# Scaling laws for doubling HBT bandwidth

**Aim.** Multiply every frequency limit of an npn heterojunction bipolar transistor (HBT) by $k$, holding voltages, emitter length, current and resistances fixed. Doubling is $k=2$.

## Premises and conventions

Primes mark the scaled device. Small signals vary as $e^{j\omega t}$; $x$ runs from emitter to collector in vertical problems.

1. One emitter stripe of length $L$, with a base contact on each side. Widths: emitter $W_E$, each gap $W_g$, each base contact $W_b$, collector junction $W_C=W_E+2W_g+2W_b$. The lateral cross-section keeps its proportions, so all widths share one scale factor.
2. Thicknesses: base $T_B$, depleted collector $T_C$, emitter–base depletion layer $T_E$. Junction capacitances are those of parallel plates with permittivity $\varepsilon$.
3. The base is uniformly doped and in low injection, with electron diffusivity $D$. Grading of the alloy lowers the electron energy by $\Delta$ across the base at a uniform rate. Put $\eta=\Delta/k_BT$; $\eta\to0$ is the purely diffusive base. The electron density vanishes at the collector edge.
4. Electrons cross the collector at constant velocity $v$.
5. $D$, $v$, $\varepsilon$, $\Delta$ and the junction temperature $T$ are fixed. Recombination in the base is left out, and $g_m=qI/k_BT$.
6. The device is the network of the elements below, without external wiring.

## Step 1: what has to scale

Every branch of the network obeys one of

$$i=\frac{v_{12}}{R},\qquad i=j\omega C\,v_{12},\qquad i=g_m v_{12}\,H(\omega\tau),$$

where $v_{12}$ is the controlling voltage and $H$ describes transit. Replace $\omega\to k\omega$, $C\to C/k$, $\tau\to\tau/k$ at constant $R$ and $g_m$: each relation is unchanged. Hence the admittance matrices satisfy

$$Y'(k\omega)=Y(\omega).$$

Current gain and unilateral power gain at a given frequency are functions of $Y$ at that frequency. Both curves therefore shift by the factor $k$, and so do their unity-gain frequencies. Constant $g_m$ follows from constant $I$ and $T$.

The task is now to divide each delay and each capacitance by $k$ and to keep each resistance.

## Step 2: the delays

**Base.** The electron flux per area is

$$\Phi=D\left(\frac{\eta}{T_B}n-\frac{dn}{dx}\right).$$

With $n(T_B)=0$ the solution is

$$n=\frac{\Phi T_B}{D\eta}\left[1-e^{-\eta(1-x/T_B)}\right].$$

Stored charge divided by current gives

$$\tau_b=\frac1\Phi\int_0^{T_B}n\,dx=g(\eta)\frac{T_B^2}{D},\qquad g(\eta)=\frac{\eta-1+e^{-\eta}}{\eta^2}.$$

For $\eta\to0$, $g\to\tfrac12$. At fixed $\eta$, $\tau_b'=\tau_b/k$ requires $T_B'=T_B/\sqrt k$.

The time-dependent problem in $\xi=x/T_B$ contains $\omega T_B^2/D$ and $\eta$ as its parameters, so base transport has the form $H(\omega\tau)$.

**Collector.** A charge at $x$ in the depleted layer induces the fraction $1-x/T_C$ of its image on the base side. A current $i$ places charge $i\,dx/v$ in $dx$, so

$$\tau_c=\int_0^{T_C}\left(1-\frac{x}{T_C}\right)\frac{dx}{v}=\frac{T_C}{2v}.$$

Thus $T_C'=T_C/k$. The phase $\omega x/v$ at fixed $x/T_C$ depends on $\omega\tau_c$, again as Step 1 needs.

## Step 3: capacitances and current

$$C_{cb}=\frac{\varepsilon LW_C}{T_C},\qquad C_{je}=\frac{\varepsilon LW_E}{T_E}.$$

- $C_{cb}'=C_{cb}/k$ with $T_C'=T_C/k$ requires $W_C'=W_C/k^2$. By premise 1 all widths are divided by $k^2$.
- $C_{je}'=C_{je}/k$ then requires $T_E'=T_E/k$.
- Constant $I=JLW_E$ requires $J'=k^2J$.

**Can the collector carry this density?** Let its donor density be $N_C$ and the voltage across it $\psi$. The magnitude $\mathcal E$ of the field obeys

$$\frac{d\mathcal E}{dx}=\frac{J/v-qN_C}{\varepsilon}.$$

At $J=0$ the layer is just fully depleted at the voltage $\psi_0=qN_CT_C^2/2\varepsilon$. The Kirk limit $J_K$ is reached when $\mathcal E(0)=0$. Integrating twice,

$$\psi=\left(\frac{J_K}{v}-qN_C\right)\frac{T_C^2}{2\varepsilon}
\quad\Rightarrow\quad J_K=\frac{2\varepsilon v(\psi+\psi_0)}{T_C^2}.$$

At fixed $\psi$ and $\psi_0$, $N_C'=k^2N_C$ and $J_K'=k^2J_K$. The ratio $J/J_K$ is preserved.

## Step 4: resistances

**Emitter.** $R_{ex}=\rho_e/(LW_E)$. Constant $R_{ex}$ requires $\rho_e'=\rho_e/k^2$.

**Base.** Let $R_s$ be the base sheet resistance and $\rho_b$ the contact resistivity.

- Under the emitter, uniform injection makes the lateral current $I_Bx/W_E$ at distance $x$ from the centre line, for total base current $I_B$. Equating dissipated power to $I_B^2R$ gives
$$R=\int_{-W_E/2}^{W_E/2}\left(\frac{x}{W_E}\right)^2\frac{R_s}{L}\,dx=\frac{R_sW_E}{12L}.$$
- Two gaps in parallel give $R_sW_g/(2L)$.
- Under a contact, with $x$ measured from its inner edge, the sheet voltage $V$ relative to the metal obeys $V''=V/\lambda^2$, $\lambda=\sqrt{\rho_b/R_s}$. No current leaves the outer edge, so $V\propto\cosh[(W_b-x)/\lambda]$. Dividing $V(0)$ by the current $L\int_0^{W_b}V\,dx/\rho_b$ gives $(R_s\lambda/L)\coth(W_b/\lambda)$ per contact.

Together,

$$R_{bb}=\frac{R_sW_E}{12L}+\frac{R_sW_g}{2L}+\frac{\sqrt{R_s\rho_b}}{2L}\coth\frac{W_b}{\lambda}.$$

The first two terms stay constant if $R_s'=k^2R_s$. The third then stays constant if $\rho_b'=\rho_b/k^2$: $\lambda$ shrinks by $k^2$, like $W_b$, and $R_s\rho_b$ is unchanged.

**Collector.** Its contact and lateral sheet terms have the same forms. Dividing the contact resistivity by $k^2$ and multiplying the sheet resistance by $k^2$ keeps $R_c$.

## Step 5: consistency of the fixed voltages

With hole mobility $\mu_p$ and acceptor density $N_A$, $R_s=1/(q\mu_pN_AT_B)$. At fixed $\mu_p$, Steps 2 and 4 give $N_A'=N_A/k^{3/2}$.

Setting $x=0$ in the base solution,

$$J=\frac{qD\eta\,n(0)}{T_B(1-e^{-\eta})}.$$

At fixed base–emitter voltage and fixed intrinsic density at the emitter edge, $n(0)\propto1/N_A$. Hence $J\propto1/(N_AT_B)$ grows by $k^{3/2}k^{1/2}=k^2$, as Step 3 demands: the base–emitter voltage stays fixed.

The injection ratio $n(0)/N_A$ grows by $k^3$; premise 3 must hold for the scaled device too. Power $IV_{CE}$ is unchanged, so at fixed ambient the fixed junction temperature requires an unchanged thermal resistance.

## Result

| Quantity | Factor | Doubling |
|---|---|---|
| Collector thickness $T_C$ | $1/k$ | $1/2$ |
| Base thickness $T_B$ | $1/\sqrt k$ | $1/\sqrt2$ |
| Emitter depletion thickness $T_E$ | $1/k$ | $1/2$ |
| Junction and contact widths | $1/k^2$ | $1/4$ |
| Current density $J$ | $k^2$ | $4$ |
| Contact resistivities | $1/k^2$ | $1/4$ |
| Sheet resistances | $k^2$ | $4$ |
| Collector doping $N_C$ | $k^2$ | $4$ |

## Transit frequency

Short the external collector to the emitter for small signals. To leading order in $\omega$, the intrinsic voltages are $v_{be}=i_c/g_m$ and $v_{bc}=i_c/g_m+i_c(R_{ex}+R_c)$. The base supplies the charge

$$q_b=i_c(\tau_b+\tau_c)+C_{je}v_{be}+C_{cb}v_{bc},\qquad i_b=j\omega q_b.$$

So $|i_c/i_b|=1/(\omega\tau_{ec})$. Extrapolating this law to unity defines $f_T$:

$$\frac1{2\pi f_T}=\tau_{ec}=\tau_b+\tau_c+\frac{C_{je}+C_{cb}}{g_m}+(R_{ex}+R_c)C_{cb}.$$

Each term is divided by $k$, hence $f_T'=kf_T$.

## Illustration: SiGe HBT from 300 to 600 GHz

A model SiGe HBT at 300 K has these assumed parameters:

- $L=$ 3000 nm, $W_E=$ 100 nm, $W_g=$ 20 nm, $W_b=$ 50 nm, $T_C=$ 60 nm, $T_E=$ 20 nm;
- $\varepsilon/\varepsilon_0=$ 12, $v=$ 10⁷ cm/s, $D=$ 5 cm²/s, $\Delta=$ 0.1 eV, $\mu_p=$ 50 cm²/(V s);
- $I=$ 2.4 mA, $\psi=$ 1.2 V, $\psi_0=$ 0.8 V;
- $\rho_e=$ 2 × 10⁻⁸ Ω cm², $\rho_b=$ 5 × 10⁻⁸ Ω cm², $R_s=$ 2000 Ω per square, $R_c=$ 10 Ω.

The starting $f_T$ fixes $\tau_{ec}=$ 0.531 ps. Subtracting the other terms leaves $\tau_b$, and $T_B=\sqrt{D\tau_b/g(\eta)}$. The scaled column applies the laws with $k=f_T'/f_T=2$, then recomputes delays, capacitances, resistances and $f_T$ from their formulas.

| Quantity | Start | Scaled |
|---|---|---|
| $T_C$ (nm) | 60 | 30 |
| $T_B$ (nm) | 21.5 | 15.2 |
| $T_E$ (nm) | 20 | 10 |
| $W_E$ (nm) | 100 | 25 |
| $W_C$ (nm) | 240 | 60 |
| $J$ (A/cm²) | 8.00 × 10⁵ | 3.20 × 10⁶ |
| $J_K$ (A/cm²) | 1.18 × 10⁶ | 4.72 × 10⁶ |
| $\rho_e$ (Ω cm²) | 2 × 10⁻⁸ | 5.00 × 10⁻⁹ |
| $\rho_b$ (Ω cm²) | 5 × 10⁻⁸ | 1.25 × 10⁻⁸ |
| $\tau_b$ (ps) | 0.178 | 0.0892 |
| $\tau_c$ (ps) | 0.300 | 0.150 |
| $C_{je}$ (fF) | 1.59 | 0.797 |
| $C_{cb}$ (fF) | 1.28 | 0.638 |
| $R_{ex}$ (Ω) | 6.67 | 6.67 |
| $R_{bb}$ (Ω) | 34.1 | 34.1 |
| $n(0)/N_A$ | 0.0187 | 0.150 |
| $f_T$ (GHz) | 300 | 600 |

In this model the current density stays below the Kirk limit in both devices, the resistances are unchanged, and the transit frequency doubles.

Scaling the thicknesses alone lifts $f_T$ only to 463 GHz at $k=2$, while the full set of laws reaches 600 GHz. The plot shows $f_T$ of the model device against $k$ at fixed $I$, $T$, $R_{ex}$ and $R_c$. In the thickness-only curve $T_C$ and $T_E$ are divided by $k$ and $T_B$ by $\sqrt k$ at unchanged widths, so both capacitances grow by $k$ and offset part of the gain from shorter transit.

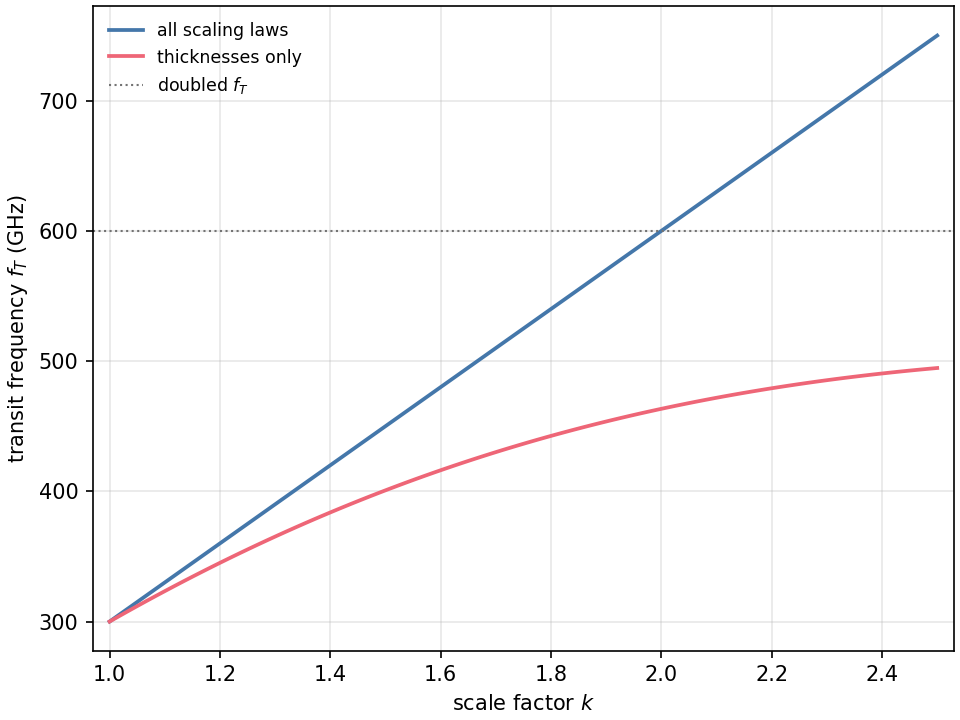

